## Appendix: Two correlation energies and their order

### 1. Definitions and result

Consider $N$ electrons with Hamiltonian $\hat H=\hat T+\hat V_{ee}+\hat V$, where $\hat V=\sum_j v(\mathbf r_j)$. The ground state $\Psi$ is nondegenerate, with energy $E$ and density $n$. Let $\Phi_s$ be the Kohn-Sham determinant: the noninteracting ground state, in a local and spin-independent potential, that has the same density $n$. Its existence is a premise. The correlation energy of density functional theory is

$$E_c^{\rm DFT}=\langle\Psi|\hat T+\hat V_{ee}|\Psi\rangle-\langle\Phi_s|\hat T+\hat V_{ee}|\Phi_s\rangle .$$

Both states give the same $\int v\,n\,d^3r$. Adding this term to each expectation value yields

$$E_c^{\rm DFT}=E-\langle\Phi_s|\hat H|\Phi_s\rangle .\tag{1}$$

The quantum-chemical correlation energy is $E_c^{\rm HF}=E-E_{\rm HF}$, where $E_{\rm HF}$ is the Hartree-Fock energy in a stated class of determinants. Subtraction gives the gap

$$G\equiv E_c^{\rm HF}-E_c^{\rm DFT}=\langle\Phi_s|\hat H|\Phi_s\rangle-E_{\rm HF}.\tag{2}$$

The result to be derived is

$$E_c^{\rm DFT}\le E_c^{\rm HF}\le 0,\qquad G=O(\theta^2),\tag{3}$$

where $\theta$ measures the rotation that takes the occupied Hartree-Fock orbitals into the occupied Kohn-Sham orbitals. Rotations among occupied orbitals of one spin leave a determinant unchanged up to a phase and do not count as deviations.

For the statements about order in $\theta$, and for all of the second route, the orbital space is real and of finite dimension, as on a lattice. There the density is the set of site occupations and $v$ is a set of site energies.

### 2. First route: trial determinants and a rotation

**Ordering.** Let $\mathcal D$ be a class of normalised determinants that contains $\Phi_s$, and let

$$E_{\rm HF}=\min_{\Phi\in\mathcal D}\langle\Phi|\hat H|\Phi\rangle$$

be attained at $\Phi_0$. By the Rayleigh-Ritz principle $E\le\langle\Phi_0|\hat H|\Phi_0\rangle=E_{\rm HF}$, so $E_c^{\rm HF}\le0$. Since $\Phi_s$ is a member of $\mathcal D$, $E_{\rm HF}\le\langle\Phi_s|\hat H|\Phi_s\rangle$, so $G\ge0$. These two inequalities are the ordering in (3).

If $\Phi_s$ has doubly occupied orbitals, it belongs to both the restricted (R) and the unrestricted (U) class. The restricted class is a subset of the unrestricted one, hence $E_{\rm UHF}\le E_{\rm RHF}$ and

$$E_c^{\rm DFT}\le E_c^{\rm RHF}\le E_c^{\rm UHF}\le0.\tag{4}$$

**Order of the gap.** Let $\Phi_s$ and $\Phi_0$ have equal numbers of electrons of each spin. By the cosine-sine decomposition of two subspaces, the occupied orbitals $\phi_k$ of $\Phi_0$ can be chosen together with orthonormal empty partners $\phi_{a_k}$ so that the occupied space of $\Phi_s$ is spanned by

$$\phi_k'=\cos\theta_k\,\phi_k+\sin\theta_k\,\phi_{a_k}.$$

An orbital common to both spaces has $\theta_k=0$ and needs no partner. Up to a sign, $\Phi_s=e^{\hat K}\Phi_0$ with

$$\hat K=\sum_k\theta_k\left(\hat c^\dagger_{a_k}\hat c_k-\hat c^\dagger_k\hat c_{a_k}\right),\qquad \hat K^\dagger=-\hat K .$$

Define $f(\lambda)=\langle\Phi_0|e^{-\lambda\hat K}\hat He^{\lambda\hat K}|\Phi_0\rangle$, so that $f(0)=E_{\rm HF}$ and $f(1)=\langle\Phi_s|\hat H|\Phi_s\rangle$. Differentiation gives

$$f'(0)=\langle\Phi_0|[\hat H,\hat K]|\Phi_0\rangle=2\sum_k\theta_k\langle\Phi_0|\hat H|\Phi_k^{a_k}\rangle .$$

Here $\Phi_k^{a_k}$ is $\Phi_0$ with $\phi_k$ replaced by $\phi_{a_k}$. Let $\mathcal D$ contain the rotated determinants $e^{\lambda\hat K}\Phi_0$ for $\lambda$ near zero. Then $f$ has a minimum at $\lambda=0$, and $f'(0)=0$. Taylor's formula with integral remainder becomes

$$G=\int_0^1(1-\lambda)f''(\lambda)\,d\lambda,\qquad f''(\lambda)=\langle\Phi_0|e^{-\lambda\hat K}[[\hat H,\hat K],\hat K]e^{\lambda\hat K}|\Phi_0\rangle .\tag{5}$$

The double commutator contains four products, so $|f''|\le4\|\hat H\|\|\hat K\|^2$. Each bracket in $\hat K$ has eigenvalues $0,\pm i$ and therefore norm 1. With $\int_0^1(1-\lambda)d\lambda=1/2$ it follows that

$$0\le G\le2\|\hat H\|\Big(\sum_k|\theta_k|\Big)^2 .\tag{6}$$

This proves $G=O(\theta^2)$. For a fixed Hamiltonian and small angles, (5) also gives the leading term

$$G=\tfrac12\langle\Phi_0|[[\hat H,\hat K],\hat K]|\Phi_0\rangle+O(\theta^3).\tag{7}$$

### 3. Second route: descent from the Kohn-Sham determinant

This route compares no trial energies. It starts at $\Phi_s$ and follows the energy downhill, first among determinants and then among all states.

**Descent among determinants.** Describe a determinant by its real projectors $P_\sigma$ onto the occupied orbitals of spin $\sigma$, and let $P=P_\uparrow+P_\downarrow$. With one-electron matrix $h$ and two-electron integrals $(pq|rs)$ in charge-density order, its energy is

$$\mathcal E=\operatorname{tr}hP+\tfrac12\sum_{pqrs}\Big[P_{pq}P_{rs}(pq|rs)-\sum_\sigma P_{\sigma,pq}P_{\sigma,rs}(pr|sq)\Big].$$

Its differential is $d\mathcal E=\sum_\sigma\operatorname{tr}F_\sigma dP_\sigma$, with the symmetric Fock matrix

$$F_{\sigma,pq}=h_{pq}+\sum_{rs}\left[P_{rs}(pq|rs)-P_{\sigma,rs}(pr|sq)\right].$$

Let the projectors move with a parameter $\tau$ according to

$$\frac{dP_\sigma}{d\tau}=[X_\sigma,P_\sigma],\qquad X_\sigma=[P_\sigma,F_\sigma].\tag{8}$$

Since $X_\sigma$ is real and antisymmetric, (8) is an orthogonal rotation of $P_\sigma$. It keeps $P_\sigma^2=P_\sigma$ and the electron number. Cyclic invariance of the trace gives

$$\frac{d\mathcal E}{d\tau}=\sum_\sigma\operatorname{tr}F_\sigma[X_\sigma,P_\sigma]=\sum_\sigma\operatorname{tr}X_\sigma^2=-\sum_\sigma\|X_\sigma\|^2,\tag{9}$$

where $\|X\|^2=\operatorname{tr}X^TX$. Equation (8) is the gradient flow of a polynomial on a compact analytic manifold. By Łojasiewicz's theorem it converges to a stationary point. There $[P_\sigma,F_\sigma]=0$, which is the Hartree-Fock equation. Let this endpoint be the Hartree-Fock state with energy $E_{\rm HF}$. Integration of (9) from $\Phi_s$ yields

$$G=\int_0^\infty\sum_\sigma\|[P_\sigma,F_\sigma]\|^2\,d\tau\ \ge0.\tag{10}$$

If $\Phi_s$ is itself stationary, the flow does not move and $G=0$ relative to that Hartree-Fock solution. To compare it with a lower solution, start from determinants that tend to $\Phi_s$ and whose trajectories end at the lower solution. By continuity of $\mathcal E$, the gap is the limit of their integrals (10), which is again nonnegative.

**Descent among all states.** Let $\psi(0)=\Phi_0$ be the Hartree-Fock endpoint, let $e(\tau)=\langle\psi|\hat H|\psi\rangle$, and let $d\psi/d\tau=-(\hat H-e)\psi$. The norm is conserved and

$$\frac{de}{d\tau}=-2\langle\psi|(\hat H-e)^2|\psi\rangle .$$

The solution is $e^{-\tau\hat H}\Phi_0$ divided by its norm. If $\langle\Psi|\Phi_0\rangle\ne0$, it tends to $\Psi$ up to a sign, so

$$-E_c^{\rm HF}=E_{\rm HF}-E=2\int_0^\infty\langle\psi|(\hat H-e)^2|\psi\rangle\,d\tau\ \ge0.\tag{11}$$

Equations (10) and (11) together give the ordering in (3).

**Order of the gap.** Near the endpoint, write the deviation as small rotations $\kappa_{ai}$ of occupied orbitals $i$ into empty orbitals $a$ of the same spin. The Fock elements between the rotated orbitals vanish at the endpoint, so to first order $2F_{ai}=\sum_{bj}A_{ai,bj}\kappa_{bj}$. The matrix $A$ is the second derivative of $\mathcal E$ and is symmetric. Let it be positive definite. The $ai$ element of (8) is $-F_{ai}$, hence

$$\frac{d\kappa}{d\tau}=-\tfrac12A\kappa,\qquad \kappa(\tau)=e^{-A\tau/2}\kappa_s,\qquad \sum_\sigma\|X_\sigma\|^2=2\sum_{ai}F_{ai}^2=\tfrac12\kappa^TA^2\kappa .$$

Insertion into (10) gives

$$G=\tfrac12\int_0^\infty\kappa_s^TA\,e^{-A\tau}A\,\kappa_s\,d\tau=\tfrac12\kappa_s^TA\kappa_s .\tag{12}$$

The terms left out of the flow equation are of order $\kappa^2$. Because $\kappa$ decays exponentially, they change $G$ at order $\kappa_s^3$. The gap is therefore second order in the orbital deviation.

### 4. Stretched H$_2$: restricted and unrestricted references

**Model.** Represent H$_2$ by one orbital on each atom, hopping $-t$ with $t>0$, and repulsion $U>0$ between two electrons on the same atom. Stretching the bond means lowering $t$ at fixed $U$. One electron has spin up and one has spin down. The spin-up orbital is $(\cos\frac a2,\sin\frac a2)$ and the spin-down orbital is $(\cos\frac b2,\sin\frac b2)$. The determinant energy is

$$\mathcal E(a,b)=\frac U2-t(\sin a+\sin b)+\frac U2\cos a\cos b .\tag{13}$$

**Kohn-Sham state.** The exact ground state is a singlet with energy $E=\frac12\left(U-\sqrt{U^2+16t^2}\right)$ and one electron on each atom. A noninteracting electron with site-energy difference $w$ has $\cos a=-w/\sqrt{w^2+4t^2}$ in its ground state. Equal occupations require $w=0$. The Kohn-Sham determinant therefore places both electrons in the bonding orbital, $a=b=\pi/2$, and

$$\langle\Phi_s|\hat H|\Phi_s\rangle=\frac U2-2t,\qquad E_c^{\rm DFT}=2t-\tfrac12\sqrt{U^2+16t^2}.\tag{14}$$

**Hartree-Fock states.** In the restricted class $a=b$, and (13) becomes $\frac U2-2t\sin a+\frac U2\cos^2a$. Both $a$-dependent terms are smallest at $a=\pi/2$. The restricted determinant is thus $\Phi_s$, and $E_c^{\rm RHF}=E_c^{\rm DFT}$.

In the unrestricted class, set $p=\sin\frac{a+b}2$ and $q=\cos\frac{a-b}2$. Then

$$\mathcal E=\frac U2-2tpq+\frac U2(q^2-p^2).$$

A joint change of sign of $p$ and $q$ leaves $\mathcal E$ unchanged, so take $q\ge0$. For each such $q$ the minimum lies at $p=1$, that is $b=\pi-a$ and $q=\sin a$. What remains is $\mathcal E=-2tq+\frac U2q^2$ on $0\le q\le1$, with its minimum at

$$q_0=\min(1,2t/U),\qquad G_{\rm U}=\frac U2(1-q_0)^2 .\tag{15}$$

For $t\ge U/2$ the two references coincide. For $t<U/2$ the gap is $G_{\rm U}=(U-2t)^2/(2U)$, and the unrestricted orbitals concentrate on opposite atoms.

**The same gap by descent.** On the line $b=\pi-a$ with $q=\sin a$, the flow (8) reads

$$\frac{dq}{d\tau}=-(Uq-2t)(1-q^2),\qquad \frac{d\mathcal E}{d\tau}=-(Uq-2t)^2(1-q^2).$$

At $q=1$ both rates vanish: the Kohn-Sham determinant is stationary. For $t<U/2$, a start just below $q=1$ runs down to $q_0=2t/U$. In the limit of a start at $q=1$ the energy released is

$$\int_{2t/U}^{1}(Uq-2t)\,dq=\frac{(U-2t)^2}{2U},$$

in agreement with (15).

**Values.** With an assumed $U=10$ eV and the assumed hoppings in the first column, the model gives the following energies in eV. The angle $\theta=\frac12\arccos q_0$, in radians, is the rotation of each spin orbital between the unrestricted and the Kohn-Sham determinant.

| $t$ | $E_c^{\rm DFT}=E_c^{\rm RHF}$ | $E_c^{\rm UHF}$ | $G_{\rm U}$ | $\theta$ |
|---|---|---|---|---|
| 6 | -1.000 | -1.000 | 0 | 0 |
| 4 | -1.434 | -1.234 | 0.200 | 0.322 |
| 3 | -1.810 | -1.010 | 0.800 | 0.464 |
| 1 | -3.385 | -0.185 | 3.200 | 0.685 |

As $t\to0$, $E_c^{\rm DFT}\to-U/2$ while $E_c^{\rm UHF}\to0$. The gap tends to $U/2$ and the angle to $\pi/4$.

How does the choice of Hartree-Fock reference change the correlation energy as the bond is stretched? The plot shows $E_c^{\rm DFT}=E_c^{\rm RHF}$ and $E_c^{\rm UHF}$ against the hopping $t$ at fixed $U=10$ eV, so stretching runs from right to left. The curves coincide down to $t=U/2$ and then separate: the restricted value keeps falling towards $-U/2$, while the unrestricted one passes through a shallow minimum and returns to zero.

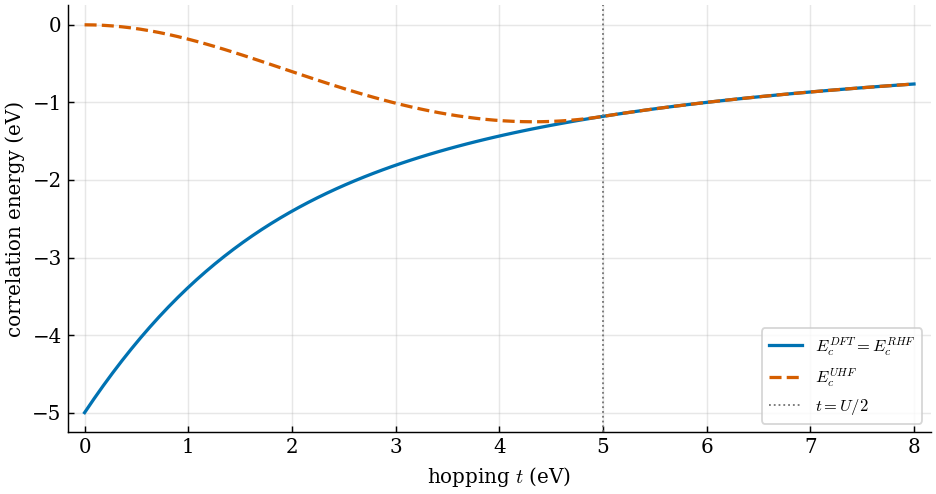

**Order of the gap at the onset.** For $t<U/2$ the angle obeys $\cos2\theta=2t/U$, and (15) becomes

$$G_{\rm U}=2U\sin^4\theta .\tag{16}$$

The quadratic term (7) is $2U\sin^2(2\theta)\,\theta^2$. Its coefficient $2U\sin^2(2\theta)$ vanishes as $t\to U/2$, since $\cos2\theta=2t/U$ then tends to 1. The gap is then of fourth order, and the quadratic term tends to 4 times the gap: the cubic and quartic terms of the expansion contribute at the same order. The bound $G=O(\theta^2)$ still holds, since $2U\sin^4\theta\le2U\theta^2$.

### 5. A restricted reference with a nonzero gap

Add site energies $+\Delta/2$ and $-\Delta/2$, as from an electric field along the bond. The exact ground state now has unequal occupations. Let $x_\pm=2t/(U\pm\Delta-E)$ be the amplitudes of the two doubly occupied configurations relative to each singly occupied one. Then

$$m=\frac{n_1-n_2}2=\frac{x_+^2-x_-^2}{x_+^2+x_-^2+2}.$$

The doubly occupied Kohn-Sham orbital has angle $a_s=\arccos m$. The restricted energy is

$$\mathcal E_{\rm R}(a)=\frac U2-2t\sin a+\frac U2\cos^2a+\Delta\cos a .$$

For $0\le a\le\pi$ it is strictly convex as a function of $\cos a$, and negative $\sin a$ raises it. It therefore has a single minimum, $a_0$. The gap and its quadratic estimate are

$$G_{\rm R}=\mathcal E_{\rm R}(a_s)-\mathcal E_{\rm R}(a_0),\qquad G_{\rm R}\approx\tfrac12\left(2t\sin a_0-U\cos2a_0-\Delta\cos a_0\right)(a_s-a_0)^2 .$$

For $U=10$ eV, $t=3$ eV and an assumed $\Delta=1$ eV, the angles are $a_s=1.599$ and $a_0=1.633$. The gap is 9.37 meV and the quadratic estimate is 9.36 meV. The correlation energies are $E_c^{\rm DFT}=-1.8025$ eV and $E_c^{\rm RHF}=-1.7931$ eV, in the order required by (4).

### 6. What each route assumes

Both routes assume a nondegenerate interacting ground state and a single Kohn-Sham determinant with its density. Both evaluate $\Phi_s$ with the full interacting Hamiltonian, as (1) requires.

**First route.** The ordering assumes that $E_{\rm HF}$ is the lowest energy in a class that contains $\Phi_s$, and that this minimum is attained. It needs no finite orbital space. The bound (6) adds a finite real orbital space, equal spin occupations of the two determinants, and a class that contains the small rotations generated by $\hat K$. It does not need a positive definite second derivative.

**Second route.** The ordering assumes a finite real orbital space, a descent from $\Phi_s$ or from determinants tending to it that ends at the chosen Hartree-Fock state, and a nonzero overlap of that state with $\Psi$. It does not require that state to be the lowest determinant. The quadratic law (12) adds a positive definite $A$ and a small starting deviation. At the onset $t=U/2$ of the H$_2$ model this positivity is lost, while (6) remains in force.